# Extracting the stability factor and overdrive of a memory cell from write error rates

## Question

I have an exercise on a perpendicular magnetic tunnel junction that is switched by spin-transfer torque. Its free layer is treated as one macrospin. The cell starts in thermal equilibrium at zero current, then gets a square current pulse of 0.08 mA. The write error rate (WER) is the probability that the magnetisation is still on its starting side of the equator when the pulse ends. These values were made up for the exercise and rounded as data are:

| Pulse length (ns) | WER |
|---|---|
| 6 | 3.6 × 10⁻³ |
| 8 | 1.3 × 10⁻⁴ |
| 10 | 4.6 × 10⁻⁶ |
| 12 | 1.6 × 10⁻⁷ |

Each WER has an independent relative standard error of 5 %. The relaxation time $t_D=(1+\alpha^2)/(\alpha\gamma\mu_0H_k)$ is also given, as 1.2 ns with a standard error of 2 %. Here $\alpha$ is the damping, $\gamma$ the gyromagnetic ratio (taken positive) and $H_k$ the anisotropy field.

How do I get the thermal stability factor $\Delta$, the overdrive $i=I/I_{c0}$ and the threshold current $I_{c0}$ from this? And how do the errors carry through? I can see that $\ln(\mathrm{WER})$ against pulse length is nearly a straight line, but I don't know what its intercept means.

## Answer

The slope gives $i$. The intercept then gives $\Delta$, provided you know the prefactor of the exponential. That prefactor comes from joining two solutions: noisy linear growth near the pole, and noiseless nonlinear motion from there to the equator.

### The model

Let $\theta$ be the angle from the initial easy direction, and let $\Delta$ be the energy barrier divided by $k_BT$, so that the energy is $\Delta k_BT\sin^2\theta$. Take the spin polarisation along the easy axis, a torque efficiency independent of angle, and no applied field or field-like torque. With $\tau=t/t_D$, the polar angle obeys the Itô equation

$$d\theta=\left[(i-\cos\theta)\sin\theta+\frac{\cot\theta}{2\Delta}\right]d\tau+\frac{dW}{\sqrt{\Delta}},$$

where $W$ is a Wiener process of variance $\tau$. Without noise, the starting pole becomes unstable at $i=1$, which defines $I_{c0}$.

The premises for what follows are $\Delta\gg1$, fixed $i>1$, $\mathrm{WER}\ll1$ and $\tau\ll\Delta$. The last one is explained below.

### Step 1: noisy growth near the pole

For small $\theta$, use the two transverse components of the magnetisation direction in a frame that follows the precession. Each component grows at rate $i-1$ and receives noise $dW/\sqrt\Delta$. Its variance $q$ therefore satisfies

$$\frac{dq}{d\tau}=2(i-1)q+\frac1\Delta,\qquad q(0)=\frac1{2\Delta}.$$

The initial value is the thermal variance at zero current. The solution is

$$q(\tau)=\frac{i\,e^{2(i-1)\tau}-1}{2\Delta(i-1)}.$$

Two independent Gaussian components of equal variance give

$$P(\theta<\theta_m)=1-e^{-\theta_m^2/(2q)}.$$

### Step 2: noiseless motion to the equator

Choose a matching angle with $\Delta^{-1/2}\ll\theta_m\ll1$. Beyond it the noise is a small perturbation of the path, while at $\theta_m$ itself the linear solution still holds. With $x=\cos\theta$, the travel time from $\theta_m$ to $\pi/2$ is

$$T=\int_0^{\cos\theta_m}\frac{dx}{(1-x^2)(i-x)}.$$

The integrand splits into partial fractions:

$$\frac{1}{(1-x^2)(i-x)}=\frac{1}{2(i-1)(1-x)}+\frac{1}{2(i+1)(1+x)}-\frac{1}{(i^2-1)(i-x)}.$$

Integrate, and use $1-\cos\theta_m\simeq\theta_m^2/2$:

$$T\simeq-\frac{\ln(\theta_m^2/2)}{2(i-1)}+\frac{\ln2}{2(i+1)}+\frac{1}{i^2-1}\ln\frac{i-1}{i}.$$

Multiplying by $2(i-1)$ and exponentiating gives

$$\theta_m^2\,e^{2(i-1)T}=C(i),\qquad C(i)=4^{i/(i+1)}\left(\frac{i-1}{i}\right)^{2/(i+1)}.$$

### Step 3: matching

A write fails if the magnetisation has not passed $\theta_m$ by the time $\tau-T$, because it then lacks the time to reach the equator. For small WER the exponential in step 1 can be expanded, and the $-1$ in $q$ can be dropped:

$$\mathrm{WER}\simeq\frac{\theta_m^2}{2q(\tau-T)}\simeq\Delta\,\frac{i-1}{i}\,\theta_m^2\,e^{2(i-1)T}e^{-2(i-1)\tau}.$$

The matching angle drops out through $C(i)$, leaving

$$\boxed{\mathrm{WER}\simeq\Delta\,G(i)\,e^{-2(i-1)\tau},\qquad G(i)=4^{i/(i+1)}\left(\frac{i-1}{i}\right)^{(i+3)/(i+1)}}$$

### Inverting the data

Write $y=\ln(\mathrm{WER})=a-st$. Comparison with the boxed law gives

$$i=1+\frac{s\,t_D}{2},\qquad \Delta=\frac{e^a}{G(i)},\qquad I_{c0}=\frac Ii.$$

Equal relative errors in WER are equal absolute errors in $y$, to first order, so an unweighted least-squares line is the right fit. With means $\bar t$ and $\bar y$ over the four points,

$$s=-\frac{\sum_n(t_n-\bar t)\,y_n}{S},\qquad S=\sum_n(t_n-\bar t)^2,\qquad a=\bar y+s\bar t.$$

Your table gives $s=$ 1.670 per ns and $a=$ 4.404. Hence

- $i=$ 2.002
- $G(i)=$ 0.796
- $\Delta=$ 102.8
- $I_{c0}=$ 0.0400 mA

All four points lie within one standard error of the fitted line.

Extended back to zero pulse length, the fitted line reaches $e^a=\Delta G(i)=$ 82, far above 1, so the intercept is not itself an error rate. The plot shows your four points with this line and with $1-\exp(-e^{a-st})$, which keeps the exponential of step 1 unexpanded; both curves use the fitted $a$ and $s$. The unexpanded curve levels off at 1 for short pulses and merges with the line before the first data point.

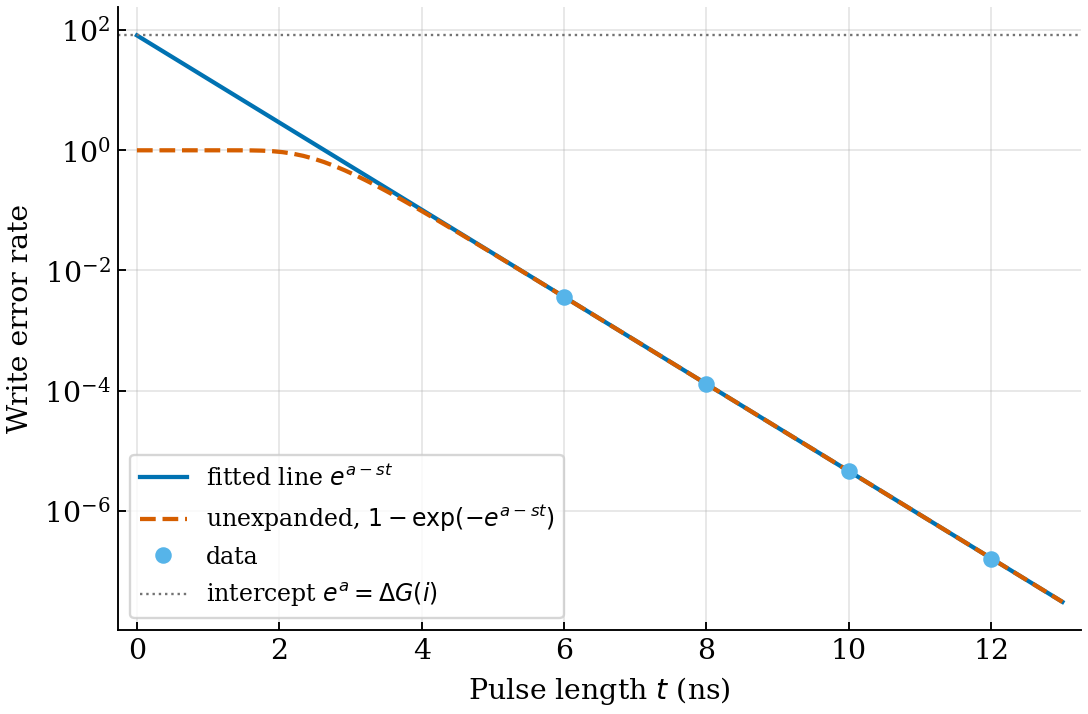

### How the errors carry through

Let $\sigma$ be the relative error of each WER and $\sigma_D$ that of $t_D$, independent of each other. In a least-squares line, $\bar y$ and $s$ are uncorrelated, with variances $\sigma^2/4$ and $\sigma^2/S$.

**Overdrive.** Differentiating $i=1+st_D/2$ gives

$$\delta i=\frac{t_D}{2}\,\delta s+(i-1)\frac{\delta t_D}{t_D},$$

$$\sigma_i^2=\frac{t_D^2}{4}\,\frac{\sigma^2}{S}+(i-1)^2\sigma_D^2.$$

The WER data contribute 0.0067 to $\sigma_i$ and the relaxation time contributes 0.020. The relaxation time is the larger source.

**Stability factor.** Here you need the logarithmic derivative of the prefactor:

$$g=\frac{d\ln G}{di}=\frac{\ln4-2\ln\frac{i-1}{i}}{(i+1)^2}+\frac{i+3}{i(i-1)(i+1)}.$$

At the fitted overdrive, $g=$ 1.138. Since $\ln\Delta=\bar y+s\bar t-\ln G(i)$,

$$\delta\ln\Delta=\delta\bar y+\left(\bar t-\frac{g\,t_D}{2}\right)\delta s-g(i-1)\frac{\delta t_D}{t_D}.$$

The variance follows:

$$\sigma_{\ln\Delta}^2=\sigma^2\left[\frac14+\frac{(\bar t-g\,t_D/2)^2}{S}\right]+g^2(i-1)^2\sigma_D^2.$$

The WER data contribute 9.6 % and the relaxation time 2.3 %. The order is now reversed: $\Delta$ comes from extrapolating the line back to zero pulse length, which multiplies the slope error by a long lever arm.

The results with one standard error are

| Parameter | Value |
|---|---|
| $i$ | 2.002 ± 0.021 |
| $\Delta$ | 102.8 ± 10.2 |
| $I_{c0}$ (mA) | 0.0400 ± 0.0004 |

The last row takes the current as exactly known, so that $\sigma_{I_{c0}}/I_{c0}=\sigma_i/i$.

If you use $i$ and $\Delta$ together afterwards, include their covariance:

$$\operatorname{cov}(i,\ln\Delta)=\frac{t_D}{2}\left(\bar t-\frac{g\,t_D}{2}\right)\frac{\sigma^2}{S}-g(i-1)^2\sigma_D^2.$$

For your data the two terms have opposite signs. A steeper fitted slope raises both estimates, whereas a longer $t_D$ raises $i$ and lowers $\Delta$. The correlation coefficient is 0.080.

### Why the pulse must satisfy $\tau\ll\Delta$

The decay rate $2(i-1)$ has a correction of order $1/\Delta$, and a long pulse accumulates it. With $u=1-\cos\theta$, the probability density $\rho(u,\tau)$ obeys

$$\partial_\tau\rho=-\partial_u\left[u(2-u)(i-1+u)\rho\right]+\frac1{2\Delta}\partial_u\left[u(2-u)\partial_u\rho\right].$$

Keep the terms linear in $u$ inside the brackets. A uniform density then decays at rate $2(i-1)$, and the matching eigenfunction of the adjoint operator is $e^{-2\Delta(i-1)u}$. The next drift term is $(3-i)u^2$. The next diffusion term gives zero on a uniform density. First-order perturbation theory therefore averages $2(3-i)u$ with the adjoint eigenfunction as weight:

$$\delta\lambda=2(3-i)\langle u\rangle=\frac{3-i}{(i-1)\Delta}.$$

At the fitted parameters $\delta\lambda=$ 0.0097. The fit reads this as extra slope, so it raises the inferred $i$ by $\delta\lambda/2=$ 0.0048, which is less than $\sigma_i$. The prefactor itself is kept at leading order here.

### What goes wrong with a simpler prefactor

Suppose you extend the linear growth law all the way to $\theta=\pi/2$. That replaces $C(i)$ by $\pi^2/4$ and leaves the slope unchanged. Your data would then give $\Delta=$ 66.2. The change in $\ln\Delta$ exceeds $\sigma_{\ln\Delta}$, so the nonlinear part of the path matters for this inference.

### A check in the forward direction

Put $\Delta=$ 100 and $i=$ 2 into the boxed law, with your value of $t_D$. Rounded to two figures, it reproduces all four entries of your table. Both numbers lie within one standard error of the fitted values, so your data are consistent with this pair.